\section{The largest ellipse in a parabolic focus-exposure window}

\subsection{Window, ellipse and scaled variables}

Let $z$ be the defocus measured from best focus and $E$ the exposure dose. A printed line of target width $w_0$ has the model width
\begin{equation}
w(E,z)=w_0-\left[a\ln\frac{E}{E_0}+b z^2\right],\qquad a>0,\quad b>0,
\label{eq:width}
\end{equation}
where $E_0$ is the dose that gives $w_0$ at $z=0$. With a width tolerance $\pm D$, the process window is
\begin{equation}
\left|a\ln\frac{E}{E_0}+b z^2\right|\le D .
\label{eq:window}
\end{equation}

The ellipse is drawn in the plane of $z$ and $\ln E$, with its axes along the coordinate axes. Its centre lies at $z=0$, while its central dose is free. The full horizontal axis is the depth of focus, DOF. The full vertical axis is the exposure latitude, $\mathrm{EL}=\ln(E_+/E_-)$, where $E_+$ and $E_-$ are the highest and lowest doses on the ellipse.

At $z=0$ the window has the height
\begin{equation}
\mathrm{EL}_0=\frac{2D}{a}.
\end{equation}
A horizontal segment $|z|\le\ell$ at constant dose fits if $a\ln(E/E_0)\ge -D$ at its middle and $a\ln(E/E_0)+b\ell^2\le D$ at its ends. Hence $b\ell^2\le 2D$, with equality attained at $a\ln(E/E_0)=-D$, and the longest such segment has the length
\begin{equation}
\mathrm{DOF}_{\max}=2\sqrt{\frac{2D}{b}} .
\end{equation}

Define
\begin{equation}
x=\frac{2z}{\mathrm{DOF}_{\max}},\quad
v=\frac{a}{D}\ln\frac{E}{E_0},\quad
q=\frac{\mathrm{DOF}}{\mathrm{DOF}_{\max}},\quad
\eta=\frac{\mathrm{EL}}{\mathrm{EL}_0}.
\end{equation}
Since $bz^2/D=2x^2$, the window becomes
\begin{equation}
-1\le v+2x^2\le 1 ,
\label{eq:scaled}
\end{equation}
and the ellipse has semi-axes $q$ along $x$ and $\eta$ along $v$. Its centre is $(0,c)$. The claim is that the tallest ellipse of given width has
\begin{equation}
\eta_{\max}(q)=
\begin{cases}
1, & 0<q\le \tfrac12,\\[2pt]
4q(1-q), & \tfrac12\le q\le 1,
\end{cases}
\label{eq:result}
\end{equation}
and that the ellipse of largest area has $q=2/3$ and $\eta=8/9$. At $q=1$ the ellipse degenerates to the longest segment.

\subsection{First derivation: the spread of linewidth around the ellipse}

On every vertical line the window is an interval. A filled ellipse therefore lies in the window if and only if its boundary does. Write the boundary as
\begin{equation}
x=q\cos\varphi,\qquad v=c+\eta s,\qquad s=\sin\varphi\in[-1,1].
\end{equation}
The scaled width error on it is
\begin{equation}
F(s)=c+\eta s+2q^2(1-s^2).
\end{equation}
Relative to the lowest point of the ellipse, $s=-1$, it is
\begin{equation}
G(s)=F(s)-F(-1)=(1+s)\left[\eta+2q^2(1-s)\right]\ge 0 .
\end{equation}
Thus $F$ is smallest at $s=-1$. The central dose $c$ shifts $F$ without changing its spread, so a suitable $c$ exists if and only if
\begin{equation}
\max_{-1\le s\le1}G(s)\le 2 .
\label{eq:spread}
\end{equation}

The function $G$ is a downward parabola in $s$ with its vertex at
\begin{equation}
s_*=\frac{\eta}{4q^2}.
\end{equation}
There are two cases.

If $\eta\ge4q^2$, the vertex is at or beyond $s=1$. The maximum is $G(1)=2\eta$, and condition \eqref{eq:spread} reads $\eta\le1$.

If $\eta<4q^2$, the vertex is inside the interval, and
\begin{equation}
G(s_*)=\eta+2q^2+\frac{\eta^2}{8q^2}
=\frac{(\eta+4q^2)^2}{8q^2}.
\label{eq:vertex}
\end{equation}
Condition \eqref{eq:spread} then gives $\eta+4q^2\le4q$, that is, $\eta\le4q(1-q)$.

In both cases $G(1)\le2$ requires $\eta\le1$. For $q\le1/2$, the value $\eta=1$ belongs to the first case and is allowed, so it is the maximum. For $q>1/2$, the first case would require $\eta\ge4q^2>1$ and is excluded. The second case gives the bound $4q(1-q)$. This value satisfies $4q(1-q)<4q^2$, so it belongs to that case and is attained. Equation \eqref{eq:result} follows.

For the tallest ellipse the spread equals 2, so $F(-1)=-1$ and $c=\eta-1$. For $q\ge1/2$ this gives
\begin{equation}
c=-(2q-1)^2,\qquad s_*=\frac{1-q}{q}.
\label{eq:centre}
\end{equation}
The first relation fixes the central dose, and the second locates the two points of contact with the upper parabola.

The area in the plane of $z$ and $\ln E$ is
\begin{equation}
A=\frac{\pi}{4}\,\mathrm{DOF}\,\mathrm{EL}
=\frac{\pi}{4}\,\mathrm{DOF}_{\max}\mathrm{EL}_0\,q\eta .
\end{equation}
For $q\le1/2$, $q\eta_{\max}=q\le1/2$. For $q\ge1/2$,
\begin{equation}
\frac{d}{dq}\left[4q^2(1-q)\right]=4q(2-3q),
\end{equation}
which is positive below $q=2/3$ and negative between $2/3$ and 1. The maximum is at $q=2/3$, where $\eta=8/9$ and $q\eta=16/27>1/2$.

The greatest relative latitude $\eta_{\max}$ and the scaled area $q\eta_{\max}$ are plotted against the relative depth of focus $q$, with the central dose chosen for the tallest ellipse at each $q$. The latitude keeps its full value up to $q=1/2$ and then falls to zero at $q=1$. The area still rises beyond $q=1/2$, because the latitude at first falls only slowly, and reaches its maximum at $q=2/3$.

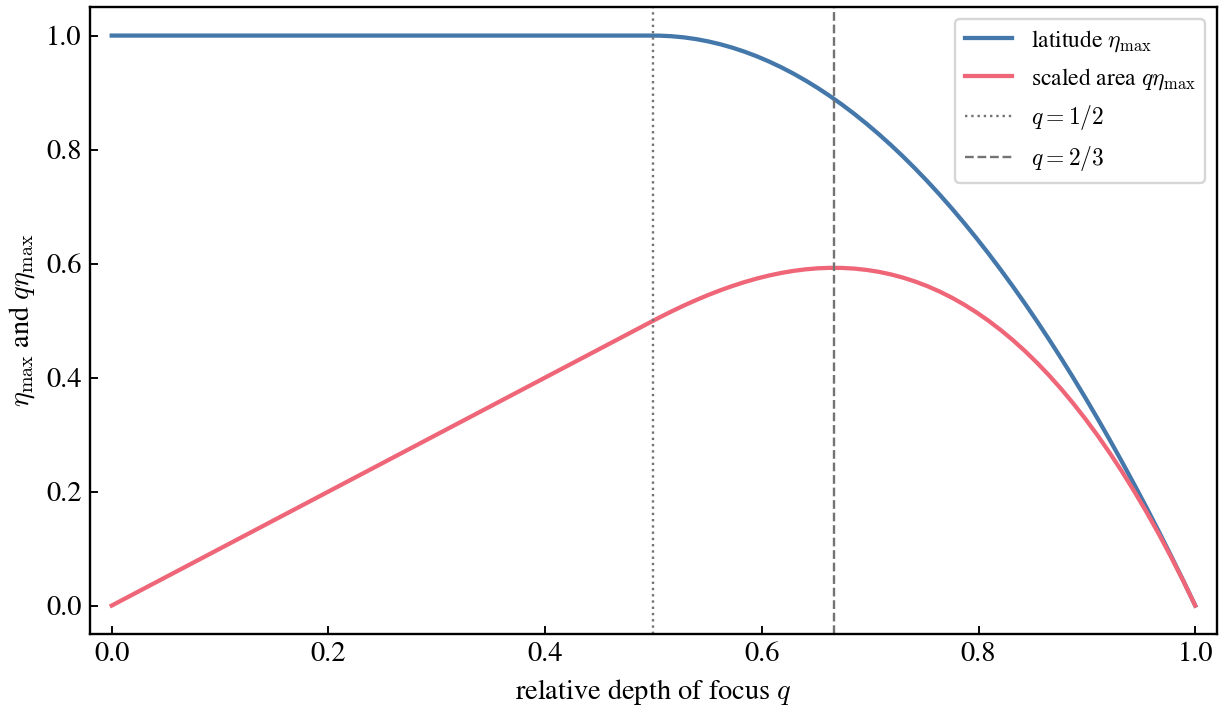

\subsection{Second derivation: the widest ellipse of given height}

Now fix $\eta$ and seek the largest $q$. The lowest point of the ellipse is $(0,c-\eta)$, so the lower boundary of \eqref{eq:scaled} requires $c-\eta\ge-1$. This is also sufficient for that boundary, because every point of the ellipse then has $v\ge-1\ge-1-2x^2$.

The upper boundary restricts a horizontal slice at height $v$ to $2x^2\le1-v$. The slice of the ellipse at $v=c+\eta s$ has half-length $q\sqrt{1-s^2}$. It fits if
\begin{equation}
2q^2(1-s^2)\le1-c-\eta s,\qquad -1\le s\le1 .
\end{equation}
Lowering $c$ relaxes this condition, so the best choice is the lowest permitted centre, $c=\eta-1$. At $s=1$ the condition becomes $\eta\le1$; at $s=-1$ it is satisfied. For $-1<s<1$, division by $1-s^2$ and partial fractions give
\begin{equation}
2q^2\le\frac{2-\eta-\eta s}{1-s^2}
=\frac{r^2}{1-s}+\frac{1}{1+s},
\qquad r=\sqrt{1-\eta}.
\label{eq:fractions}
\end{equation}

The denominators are positive and add up to 2. The Cauchy--Schwarz inequality therefore gives
\begin{equation}
2\left[\frac{r^2}{1-s}+\frac{1}{1+s}\right]\ge(1+r)^2 .
\end{equation}
For $r>0$ equality holds at $s=(1-r)/(1+r)$. For $r=0$ the bound is approached as $s\to1$. In both cases the infimum of the right side of \eqref{eq:fractions} is $(1+r)^2/2$. An ellipse of height $\eta\le1$ therefore fits if and only if
\begin{equation}
q\le\frac{1+\sqrt{1-\eta}}{2}.
\label{eq:widest}
\end{equation}

For $q\le1/2$ this holds for every $\eta\le1$, and the tallest ellipse has $\eta=1$. For $q\ge1/2$ it is equivalent to $(2q-1)^2\le1-\eta$, or
\begin{equation}
\eta\le1-(2q-1)^2=4q(1-q).
\end{equation}
This is again \eqref{eq:result}.

For the area, take the widest ellipse at each height. With $\eta=1-r^2$,
\begin{equation}
q\eta=\frac{(1+r)(1-r^2)}{2}
=\frac{(1+r)(1+r)(2-2r)}{4}.
\end{equation}
The three factors in the last numerator are non-negative and have the fixed sum 4. By the inequality of arithmetic and geometric means, their product is largest when they are equal, $1+r=2-2r$. Hence $r=1/3$, $\eta=8/9$ and $q=2/3$.

\subsection{A model window for i-line lines}

Consider i-line lines with a target width of 450 nm and a tolerance of $\pm$10\%, so that $D$ is 45 nm. The model takes the assumed coefficients $a$ = 300 nm and $b$ = 100 nm/$\mu$m$^2$. The window then has $\mathrm{EL}_0$ = 0.300 and $\mathrm{DOF}_{\max}$ = 1.90 $\mu$m.

The ellipse of largest area has
\begin{equation}
\mathrm{DOF}=\frac23\,\mathrm{DOF}_{\max},\qquad
\mathrm{EL}=\frac89\,\mathrm{EL}_0 ,
\end{equation}
which gives a depth of focus of 1.26 $\mu$m and a logarithmic exposure latitude of 0.267. From \eqref{eq:centre}, $c=-1/9$, so the central dose is
\begin{equation}
E_c=E_0\exp\left(-\frac{D}{9a}\right),
\end{equation}
or 0.9835 $E_0$. The doses on the ellipse run from 0.861 $E_0$ to 1.12 $E_0$. At the lowest dose and best focus the line is wider than its target by $D$. At the two upper contacts, $s_*=1/2$ and $z$ = $\pm$0.548 $\mu$m, it is narrower by $D$.

By comparison, the widest ellipse that retains the full latitude $\mathrm{EL}_0$ has $q=1/2$ and a depth of focus of 0.949 $\mu$m. The ellipse of largest area exceeds its area by the factor $(16/27)/(1/2)=32/27$.

\subsection{What each route assumes}

Both routes assume the width model \eqref{eq:width} throughout the window, an ellipse in logarithmic dose, a centre at best focus and a freely chosen central dose. The positive signs of $a$ and $b$ entail no loss of generality for non-zero coefficients: reversing both signs leaves \eqref{eq:window} unchanged, and opposite signs are made equal by reflecting $\ln(E/E_0)$.

The first route fixes the width of the ellipse. It uses the interval form of the window on vertical lines and the maximum of a quadratic function on $[-1,1]$. Because the central dose is free, the tolerance enters through its total width $2D$.

The second route fixes the height. It uses the position of the lower parabola below its horizontal tangent, which determines the best central dose, and then compares horizontal slices with the upper parabola. Its bound comes from the Cauchy--Schwarz inequality, and the attained or approached equality makes the condition both necessary and sufficient.